# Absorption current in a capacitor oxide: what moves the loss?

Dear colleague,

The slow charging current of your oxide film fixes its low-frequency loss. Here is a question of response: if we change the film thickness, the frequency, the exponent of the decay or the charging history, which way does the loss go, and by how much?

Let the film be a model capacitor oxide between two metal plates, with these assumed parameters: thickness $d$ = 10 nm, voltage $V$ = 1 V, and a current density after the voltage step of

$$j(t)=J_0\,(t/t_0)^{-n}=A\,t^{-n},\qquad A=J_0t_0^{\,n},$$

with $J_0$ = 5 × 10⁻⁹ A/cm² at $t_0$ = 1 s and $n$ = 0.8. The film is linear, its properties do not change with time, steady conduction is absent, and the power law holds at all $t>0$. The reference frequency is $f$ = 0.1 Hz.

**The four changes**

1. The thickness is doubled at fixed voltage, with the same material.
2. The frequency is lowered to 0.001 Hz.
3. The exponent is raised to 0.9, with $J_0$ at $t_0$ held fixed.
4. The loss is read from the discharge current after charging for 1000 s, instead of from the charging current.

## The rule we need

A field step $E=V/d$ gives $j(t)=\varepsilon_0E\,\phi(t)$, where $\phi$ is the response function of the slow polarisation. The instantaneous polarisation adds a real constant to the permittivity and is not counted in $\chi$, so $\varepsilon''=\chi''$. With time dependence $e^{i\omega t}$ and $\chi=\chi'-i\chi''$,

$$\chi(\omega)=\int_0^\infty\phi(t)\,e^{-i\omega t}dt=\frac{A}{\varepsilon_0E}\,\Gamma(1-n)\,(i\omega)^{n-1},\qquad 0<n<1.$$

The integral is the Laplace transform of $t^{-n}$, taken to the imaginary axis. Since $i^{\,n-1}=\sin(n\pi/2)-i\cos(n\pi/2)$,

$$\chi''=\frac{A}{\varepsilon_0E}\,G(n)\,\omega^{n-1},\qquad G(n)=\Gamma(1-n)\cos\frac{n\pi}{2},\qquad \frac{\chi''}{\chi'}=\cot\frac{n\pi}{2}.$$

Now ask at what time the current itself displays the loss, in the sense $\varepsilon''(\omega)=j(t)/(\omega\varepsilon_0E)$. Equating the two expressions gives $(\omega t)^{-n}=G(n)$, or

$$\omega t=G(n)^{-1/n}.$$

The reflection formula of the gamma function turns $G$ into $\pi/[2\,\Gamma(n)\sin(n\pi/2)]$, which is regular at $n=1$. The loss integral $\int_0^\infty t^{-n}\sin\omega t\,dt$ converges for $0<n<2$, so the formula for $\chi''$ continues to that range, with $G(1)=\pi/2$. The formula for $\chi'$ keeps the condition $n<1$.

The product $\omega t$ is 0.616 at $n=3/10$, 0.646 at $n=4/5$ and 0.613 at $n=6/5$. Hamon's approximation replaces it by $\pi/5$, which is 0.628, so that the reading time is $t=1/(10f)$. For $n$ from 3/10 to 6/5 in steps of 1/100, the loss estimated in this way is within 3 percent of $\chi''$.

## Prediction by reasoning

**Thickness.** Doubling $d$ halves the field. The response function belongs to the material, so the current density halves too. The loss contains the quotient $j/E$ and stays put.

**Frequency.** The reading time moves later by the factor by which the frequency falls. The current there is smaller, but with $n<1$ it falls by less than $\omega$ does. The quotient $j/\omega$ therefore grows, and the loss rises. The ratio $\chi''/\chi'$ contains no frequency, so $\chi'$ rises by the same factor.

**Exponent.** At the reference frequency the reading time is 1.00 s, which is the very moment at which we hold the current fixed. The loss should hardly move. The ratio $\chi'/\chi''=\tan(n\pi/2)$ grows with $n$, so $\chi'$ must rise. At a higher frequency we read earlier, where the steeper curve lies above the old one, and the loss rises. At a lower frequency we read later, where it lies below, and the loss falls. The sign of the effect depends on which side of the pivot you measure.

**Charging history.** Removing the voltage amounts to adding a step $-V$ while the old charging response is still running. The two currents have opposite signs, so the discharge current is smaller in magnitude than the charging current at the same delay. The loss read from it is lower than the loss read from the charging current, and the deficit grows with the reading time.

## Prediction by calculation

For the reference film the field is 1.00 × 10⁸ V/m. The formulas give $\chi''$ = 0.0879 and $\chi'$ = 0.271. The Hamon reading of the current gives 0.0899 for the loss.

**Thickness.** The current density at $t_0$ falls to 2.50 × 10⁻⁹ A/cm², and $\chi''$ remains 0.0879. If the old field were left in the formula by mistake, the loss would appear halved.

**Frequency.** From $\chi''\propto\omega^{n-1}$, lowering $f$ from 0.1 to 0.001 Hz multiplies the loss by 2.51, to 0.221. The reading time becomes 100 s.

**Exponent.** Write $n_0$ for the old exponent and $n_1$ for the new one. With $A=J_0t_0^{\,n}$ the loss changes by the factor

$$\frac{\chi''_{\rm new}}{\chi''_{\rm old}}=\frac{G(n_1)}{G(n_0)}\,(\omega t_0)^{\,n_1-n_0}.$$

The factor for $\chi'$ is this one times $\tan(n_1\pi/2)/\tan(n_0\pi/2)$. The results are:

| Frequency (Hz) | Factor in $\chi''$ | Factor in $\chi'$ |
|---|---|---|
| 10 | 1.59 | 3.26 |
| 0.1 | 1.001 | 2.05 |
| 0.001 | 0.632 | 1.30 |

At the pivot the loss changes by 0.14 percent, while $\chi''/\chi'$ drops from 0.325 to 0.158. A loss measurement at that one frequency would scarcely reveal the new exponent; the ratio $\chi''/\chi'$ reveals it, once the constant part of the real permittivity has been subtracted to obtain $\chi'$.

The loss $\chi''$ is plotted against frequency for the exponents 0.8 and 0.9, with the film thickness, the voltage and $J_0$ at $t_0$ held fixed. The two lines cross close to 0.1 Hz, the marked frequency at which the reading time equals $t_0$. Above the crossing the larger exponent gives the larger loss, and below it the smaller loss.

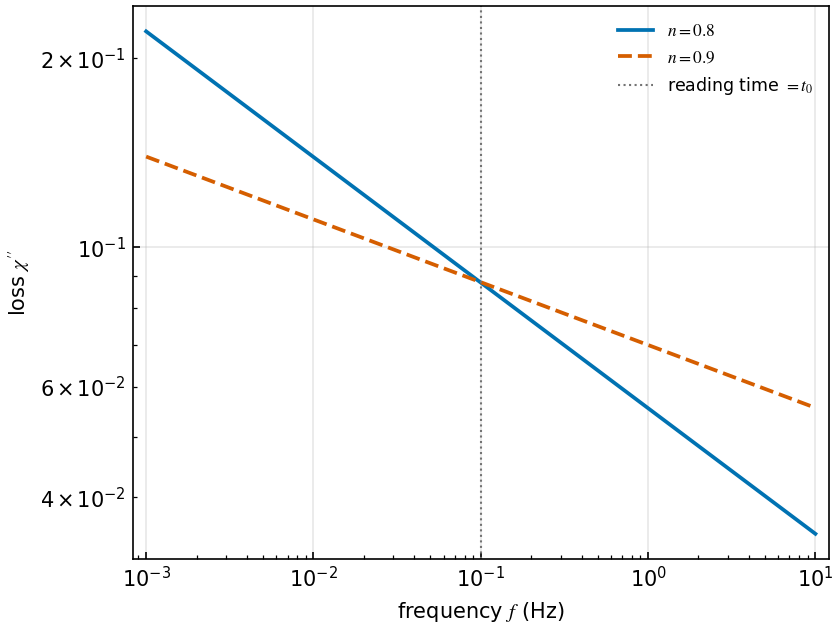

**Charging history.** After charging an initially unpolarised film for a time $t_c$ and then shorting it, the magnitude of the discharge current at delay $t$ is

$$|j_{\rm dis}(t)|=A\left[t^{-n}-(t+t_c)^{-n}\right]=j(t)\left[1-\left(1+\frac{t_c}{t}\right)^{-n}\right].$$

With $t_c$ = 1000 s and $n$ back at 0.8, the bracket is 0.996 at the reading time for 0.1 Hz and 0.853 at the reading time for 0.001 Hz. The low-frequency loss is thus read 14.7 percent below the value from the charging current. The susceptibility itself has not changed; dividing the discharge reading by the bracket restores the charging value.

The same formula tells you how long to charge. To keep the deficit at or below 1/20, you need

$$\frac{t_c}{t}\ge 20^{1/n}-1,$$

which is 41.3 for the present exponent. For the reading at 0.001 Hz this means charging for at least 4130 s.